# Lateral spreading speed of an avalanche by carrier diffusion

An avalanche that starts in a small spot of a single-photon avalanche diode spreads sideways: carriers diffuse into neighbouring parts of the multiplication layer and multiply there. With lateral diffusion coefficient $D$ and low-density multiplication rate $g$, the premises below give a front with asymptotic speed

$$c_*=2\sqrt{Dg}.$$

The proof bounds the speed from above and from below by the same value.

## Premises and conventions

1. The multiplication layer is an unbounded, uniform plane. $n(\mathbf x,t)$ is the carrier number per area, treated as a continuous density, and $r=|\mathbf x|$.
2. The current density through the layer is proportional to $n$ with a fixed factor. Both therefore saturate together, at $n=n_s$. We write $u=n/n_s$.
3. Carriers diffuse laterally with constant $D$ and multiply at the net rate $h(u)$ per carrier:

$$\frac{\partial u}{\partial t}=D\nabla^2u+u\,h(u). \tag{1}$$

4. $h$ is continuously differentiable and strictly decreasing on $0\le u\le1$, with $h(0)=g>0$ and $h(1)=0$. An example is $h=g(1-u)$.
5. At $t=0$ we have $0\le u\le1$, and $u=0$ for $r>a$. The integral $M=\int u(\mathbf x,0)\,d^2x$ is positive; it equals the initial carrier number divided by $n_s$.

For a level $0<\theta<1$, the front radius $r_\theta(t)$ is the largest distance at which $u\ge\theta$. The claim is $r_\theta/t\to c_*$ as $t\to\infty$, for every such $\theta$.

**Tool.** The comparison principle for reaction–diffusion equations with a Lipschitz reaction term $F$ concerns two functions $p,q$, bounded on finite time intervals. Suppose $p_t-D\nabla^2p-F(p)\le0\le q_t-D\nabla^2q-F(q)$, and $p\le q$ holds initially and on the boundary of the region, if it has one. Then $p\le q$ at later times. Comparing $u$ with the constants 0 and 1 gives $0\le u\le1$ throughout.

## Step 1: the front is no faster than $c_*$

Since $h(u)\le g$, equation (1) gives $u_t\le D\nabla^2u+gu$. By comparison, $u$ lies below the solution of the linear equation $U_t=D\nabla^2U+gU$ with the same initial values. That solution is the heat-kernel integral multiplied by $e^{gt}$:

$$U(\mathbf x,t)=\frac{e^{gt}}{4\pi Dt}\int e^{-|\mathbf x-\mathbf y|^2/4Dt}\,u(\mathbf y,0)\,d^2y .$$

The initial carriers have $|\mathbf y|\le a$, so $|\mathbf x-\mathbf y|\ge r-a$ for $r>a$. Hence

$$u(\mathbf x,t)\le \frac{M}{4\pi Dt}\exp\!\left[gt-\frac{(r-a)^2}{4Dt}\right]. \tag{2}$$

If $u\ge\theta$ at some $r>a$, the right side of (2) is at least $\theta$. Taking logarithms gives

$$(r-a)^2\le4Dt\left[gt+\ln\frac{M}{4\pi Dt\,\theta}\right]. \tag{3}$$

Divide by $t^2$. The logarithm divided by $t$ tends to zero, so the right side tends to $4Dg$, while $a/t\to0$. The upper limit of $r_\theta/t$ is therefore at most $2\sqrt{Dg}$.

## Step 2: a moving patch survives at every speed below $c_*$

Choose $0<c<c_*$. Then $g-c^2/4D>0$. We build a small patch of density that moves at any chosen speed $b$, $0\le b\le c$, and stays below $u$.

**The patch.** Let $\mathbf e$ be a unit vector and $t_1>0$ a starting time. Let $\xi=\mathbf x\cdot\mathbf e-b(t-t_1)$, and let $\eta$ be the coordinate perpendicular to $\mathbf e$. On the square $|\xi|,|\eta|\le L$ set

$$w=\varepsilon\,e^{-b\xi/2D}\cos(k\xi)\cos(k\eta),\qquad k=\frac{\pi}{2L}.$$

It vanishes on the edges. At fixed $\mathbf x$, $w_t=-b\,w_\xi$. Differentiating the product, the terms with a single derivative of $\cos(k\xi)$ cancel, leaving

$$D\nabla^2w+b\,w_\xi=-\left(\frac{b^2}{4D}+2Dk^2\right)w. \tag{4}$$

Therefore

$$w_t-D\nabla^2w-w\,h(w)=w\left[\frac{b^2}{4D}+2Dk^2-h(w)\right]. \tag{5}$$

**Choice of size.** Take $L$ so large that $2Dk^2<\tfrac12(g-c^2/4D)$. Then $b^2/4D+2Dk^2<g$ for all $b\le c$, with a margin independent of $b$. Because $h$ is continuous and $h(0)=g$, the bracket in (5) is negative when $w$ is small enough. The bound $w\le\varepsilon e^{cL/2D}$ lets one sufficiently small $\varepsilon$ serve all $b$ and all directions.

**Start below $u$.** The growth term in (1) is non-negative, so $u$ is at least the solution of the diffusion equation with the same initial values. This is positive everywhere for $t>0$. At $t_1$, $u$ thus has a positive minimum on the disc of radius $\sqrt2L$, which contains the square in every orientation. Reduce $\varepsilon$ further until $\varepsilon e^{cL/2D}$ is below this minimum.

**Conclusion.** On the edges of the moving square $w=0\le u$, and inside it $w\le u$ at $t_1$. Comparison gives $w\le u$ for $t\ge t_1$. At the patch centre $w=\varepsilon$. Letting $b$ run from 0 to $c$ and $\mathbf e$ through all directions, we obtain

$$u(\mathbf x,t)\ge\varepsilon\quad\text{for } r\le c\,(t-t_1). \tag{6}$$

## Step 3: the region behind fills to saturation

Equation (6) secures a small level $\varepsilon$. We now raise it to any $\theta<1$.

Let $s(\tau)$ solve $ds/d\tau=s\,h(s)$ with $s(0)=\varepsilon$. Since $h>0$ below saturation, $s$ rises towards 1. Choose a fixed duration $T$ with $s(T)>(1+\theta)/2$.

Take $0<c'<c$ and a point $\mathbf X$ with $|\mathbf X|\le c't$. At time $t-T$, for large $t$, equation (6) gives $u\ge\varepsilon$ on a disc around $\mathbf X$ of radius

$$\rho=c\,(t-T-t_1)-c't,$$

which grows without bound. Let $v$ solve (1) from the value $\varepsilon$ inside this disc and zero outside. After the duration $T$, comparison gives $v\le u$ and $v\le s$.

The difference $z=s-v\ge0$ has the growth term

$$s\,h(s)-v\,h(v)=(s-v)h(s)+v\,[h(s)-h(v)]\le gz,$$

because $h(s)\le g$ and $h$ decreases. So $z_t\le D\nabla^2z+gz$. Initially $z=\varepsilon$ outside the disc and zero inside. The heat kernel's weight outside radius $\rho$ is

$$\int_\rho^\infty\frac{e^{-r^2/4DT}}{4\pi DT}\,2\pi r\,dr=e^{-\rho^2/4DT},$$

and hence

$$z(\mathbf X,T)\le\varepsilon\,e^{gT-\rho^2/4DT}\to0 .$$

For large $t$, therefore, $u>\theta$ at all points with $r\le c't$. Both $c$ and $c'$ can be chosen as close to $c_*$ as desired, so the lower limit of $r_\theta/t$ is at least $c_*$. Together with Step 1,

$$\boxed{\lim_{t\to\infty}\frac{r_\theta(t)}{t}=2\sqrt{Dg}} .$$

The limit does not depend on $\theta$, $n_s$, $a$ or the initial carrier number.

## Numerical illustration: a 25 µm diode

Consider a model junction of the InGaAs/InP SPAD kind with diameter 25 µm, hence radius $R=$ 12.5 µm. The avalanche starts at its centre. The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Lateral diffusion coefficient $D$ | 20 cm²/s |
| Multiplication rate $g$ | 5 × 10¹⁰ s⁻¹ |
| Saturation density $n_s$ | 100 µm⁻² |
| Initial carrier number, spread evenly over the spot | 1 |
| Radius $a$ of the starting spot | 0.5 µm |

The asymptotic speed is

$c_*=2\sqrt{Dg}=$ 20 µm/ns.

At this constant speed a front covers the radius in $R/c_*=$ 0.625 ns.

The bound (2) also accounts for the build-up from the starting carrier. At $r=R$, the time derivative of the logarithm of its right side is

$$g+\frac{1}{t^2}\left[\frac{(R-a)^2}{4D}-t\right],$$

which is positive for $t<(R-a)^2/4D=$ 18 ns. Within this interval the bound rises steadily, and it reaches one half at $t=$ 0.671 ns. In the model plane, half saturation therefore cannot occur at $r=R$ before that time, which is later than $R/c_*$.

The upper bound on the half-saturation radius stays below the line $c_*t$ throughout the plotted interval, so it reaches the junction radius $R$ later. The bound is the radius at which the right side of (2) equals one half, drawn against time with $D$, $g$, $n_s$, $a$ and the initial carrier number fixed at the values in the table.

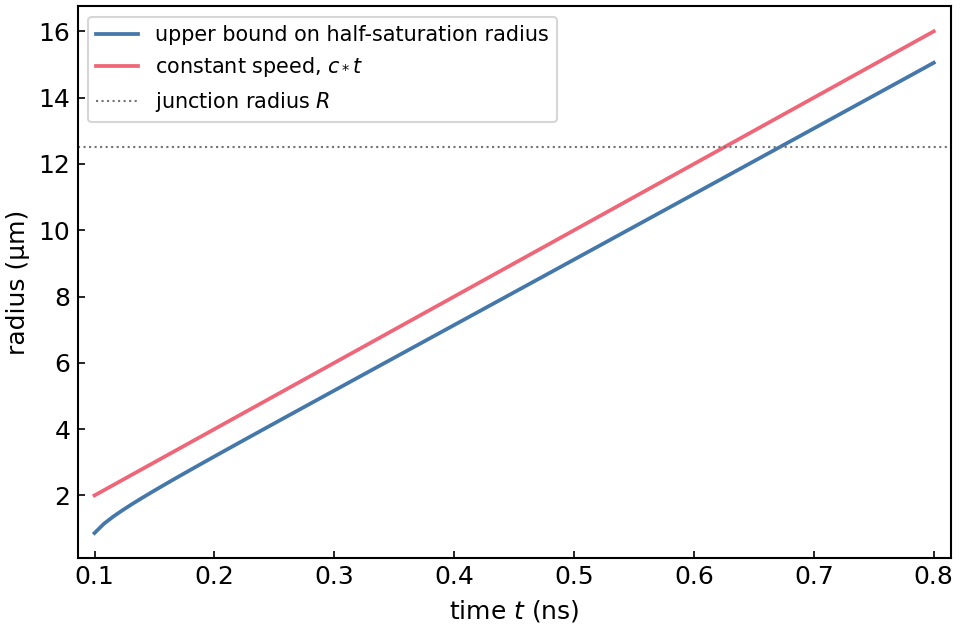

This earliest-time bound also holds if multiplication is switched off outside the disc while diffusion continues there: the growth rate per carrier is still at most $g$, which is what the derivation of (2) uses.